Defective intersections in coupled-cluster theory: limits and scaling

1. The model

Coupled-cluster excitation energies are eigenvalues of the Jacobian, a real matrix that need not be symmetric. Take two states of the same symmetry, described by a 2×2 effective Jacobian A in an orthonormal basis that does not depend on geometry. With matrices listed by rows and 1 standing for the unit matrix,

A = ω₀·1 + M,  M = [[D, S + K], [S − K, −D]].

Here ω₀ is the mean energy, D half the diagonal difference, S the symmetric coupling and K the antisymmetric coupling. The linear two-mode model sets

D = gx,  S = hy,  K constant,

where x and y are orthogonal displacements and g, h and K are positive. Define polar variables by D = ρ cos θ and S = ρ sin θ. All results below rest on these premises.

Multiplication gives M² = (ρ² − K²)·1, and M has zero trace. The energies are therefore

ω± = ω₀ ± Λ,  Λ = √(D² + S² − K²) = √(ρ² − K²).  (1)

Predict: on what set of geometries do the two states meet?

For K = 0, both D and S must vanish. These two conditions leave a seam of dimension N − 2 among N internal coordinates. For K > 0 there is a single condition, D² + S² = K², and the states meet on a surface of dimension N − 1. Its section in the two-mode plane is an ellipse with semi-axes K/g and K/h and area πK²/(gh). Inside it, Λ is imaginary and the energies form a complex conjugate pair.

On the ellipse M² = 0, yet M is not zero, because its off-diagonal entries S + K and S − K cannot both vanish. It has rank one and a single independent eigenvector: the intersection is defective.

2. Dimensional analysis

K is an energy, while g and h are energies per length. A geometry is specified by the dimensionless variables r = ρ/K and θ, and the shape of the ellipse by g/h. Equation (1) becomes Λ = K√(r² − 1).

Predict: what changes if K, x and y are all multiplied by a positive factor λ?

M is multiplied by λ. The gap 2Λ scales as λ, the eigenvectors stay the same, and their derivatives with respect to position scale as 1/λ. Small K and large distance are thus the same limit, r ≫ 1. Large K and small distance both mean r ≪ 1.

3. Normalisation

Let the right eigenvectors R be columns and the left eigenvectors L rows, with L_I R_J = δ_IJ for I, J = ±. The product of Euclidean lengths C = |L||R| is unchanged by the rescaling R → cR, L → L/c.

Away from the ellipse, the projector on either state is R±L± = (1 ± M/Λ)/2. Summing the squared moduli of its entries gives

C² = 1/2 + (ρ² + K²)/(2|Λ|²).

Hence

C = r/√(r² − 1) for r > 1,  C = 1/√(1 − r²) for r < 1.  (2)

C diverges on approach from either side, so no normalisation keeps both L and R finite.

4. The interstate couplings

Work outside the ellipse and set sin φ = K/ρ with 0 < φ < π/2, so that Λ = ρ cos φ. With α = (θ − φ)/2 and β = (θ + φ)/2, substitution verifies the eigenvectors

R₊ = (cos α, sin α),  L₊ = (cos β, sin β)/cos φ,
R₋ = (−sin β, cos β),  L₋ = (−sin α, cos α)/cos φ.

The right vectors have unit length. Their overlap is −sin φ, so they become antiparallel at the ellipse.

Define the derivative coupling d_IJ = L_I ∇R_J, with ∇ = (∂/∂x, ∂/∂y).

Predict: does d₊₋ = −d₋₊ survive when K > 0?

Differentiation gives d₊₋ = −∇β/cos φ and d₋₊ = ∇α/cos φ. Since ∇φ = −K∇ρ/(ρΛ),

d₊₋ = u − v,  d₋₊ = u + v,
u = K∇ρ/(2Λ²),  v = ρ∇θ/(2Λ),  (3)

where ∇ρ = (g cos θ, h sin θ) and ρ∇θ = (−g sin θ, h cos θ). The sum d₊₋ + d₋₊ = 2u does not vanish.

Rescaling each R_I by a function c_I multiplies d_IJ by c_J/c_I for I ≠ J, because the term containing ∇c_J carries the factor L_I R_J = 0. The vectors u and v are linearly independent, so d₊₋ and d₋₊ are not parallel, and no rescaling makes them opposite. The scalar product d₊₋·d₋₊ is independent of the rescaling.

5. Three regimes

Predict: far from the ellipse, does K show up at lower order in the gap or in the couplings?

For r ≫ 1, the binomial series applied to (1), (2) and (3) gives

Λ = ρ[1 − 1/(2r²) + …],
C = 1 + 1/(2r²) + …,
v = (∇θ/2)[1 + 1/(2r²) + …],
u = (K∇ρ/(2ρ²))[1 + 1/r² + …].

At K = 0 this is the cone with antisymmetric couplings ∓∇θ/2. The correction to the gap is of second order in K, whereas u is of first order.

Predict: close to the ellipse, which diverges faster, u or v?

Put r = 1 + ε with 0 < ε ≪ 1. Then Λ² = K²ε(2 + ε), and

Λ = K√(2ε) [1 + ε/4 + …],
C = [1 + 3ε/4 + …]/√(2ε),
v = ρ∇θ [1 − ε/4 + …]/(K√(8ε)),
u = ∇ρ [1 − ε/2 + …]/(4Kε).

The gap opens as a square root. The symmetric part u grows as 1/ε and overtakes v, which grows as 1/√ε. With unit right vectors, the leading terms of d₊₋ and d₋₊ are therefore equal.

Deep inside, for r ≪ 1,

Λ = iK[1 − r²/2 + …],  C = 1 + r²/2 + ….

At the centre the imaginary parts reach their largest magnitude, K, while C returns to 1.

6. The crossover

Predict: the states meet on an ellipse. What shape has the curve |u| = |v|?

Let s² = x² + y². The gradients below (3) obey |∇ρ|² + |ρ∇θ|² = g² + h² and ρ²|ρ∇θ|² = g²h²s². Using Λ² = ρ² − K²,

d₊₋·d₋₊ = |u|² − |v|² = [K²(g² + h²) − g²h²s²]/(4Λ⁴).  (4)

The crossover is a circle, of radius

s_c = K√(1/g² + 1/h²).  (5)

The product is negative outside this circle, as for an antisymmetric pair, and positive between the circle and the ellipse. Since s_c exceeds both semi-axes, the numerator of (4) is positive on the ellipse. The product diverges there as 1/ε², so no rescaling keeps both couplings finite.

For g = h, the crossover lies at r = √2. For h ≪ g,

s_c = (K/h)[1 + h²/(2g²) + …],

so the circle approaches the tips of the long axis. At h = 0 the ellipse opens into the strip |x| < K/g. Outside the strip θ is constant, so v = 0 and d₊₋ = d₋₊. The regime g ≪ h follows by exchanging g and h in the expansion.

7. Numbers

Take the assumed model parameters g = 2 eV/Å, h = 1 eV/Å and K = 20 meV. The semi-axes are 0.0100 Å along x and 0.0200 Å along y. The complex region has area 6.28 × 10⁻⁴ Å², and s_c = 0.0224 Å.

On the positive x axis, x = rK/g, |u| = gK/(2Λ²) and |v| = h/(2Λ):

r | x (Å) | gap 2Λ (meV) | C | size of u (Å⁻¹) | size of v (Å⁻¹)
1.01 | 0.0101 | 5.67 | 7.12 | 2490 | 176
1.1 | 0.0110 | 18.3 | 2.40 | 238 | 54.6
2 | 0.0200 | 69.3 | 1.15 | 16.7 | 14.4
3 | 0.0300 | 113 | 1.06 | 6.25 | 8.84
10 | 0.100 | 398 | 1.01 | 0.505 | 2.51

The sizes of u and v change order between the third and fourth rows, where x passes s_c.

The crossover (5) separates the near and far regimes, as the plot of |u| and |v| against ε = r − 1 shows along the positive x axis for g = 2 eV/Å, h = 1 eV/Å and K = 20 meV. Close to the ellipse u dominates, growing as 1/ε while v grows only as 1/√ε. Beyond the crossing at ε = 1.24, the size of u tends to a 1/r² decay, while that of v approaches h/(2gx), the coupling of the K = 0 cone at the same x.

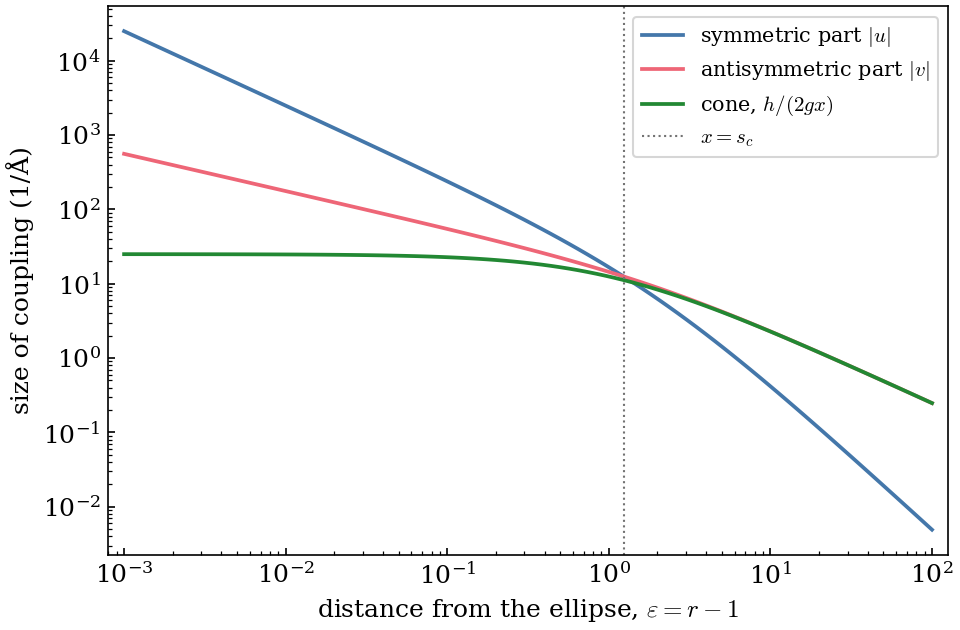

Predict: which reaches farther along this axis, a fractional gap reduction p or a coupling asymmetry |u|/|v| = p?

Setting 1 − Λ/ρ = p gives r = 1/√(2p − p²). The asymmetry is (g/h)/√(r² − 1), which equals p at r = √(1 + g²/(h²p²)). For small p these distances grow as 1/√p and 1/p. At p = 0.05, the gap condition is met at x = 0.0320 Å and the asymmetry condition at x = 0.400 Å, farther out by a factor of 12.5.

Predict: does halving K soften the singularity?

By the scaling with λ = 1/2, the semi-axes and s_c are halved and the complex area falls to a quarter. At each tabulated r, the gap is halved, C is unchanged and both couplings double. For every K > 0 the ellipse remains, with the same exponents of divergence.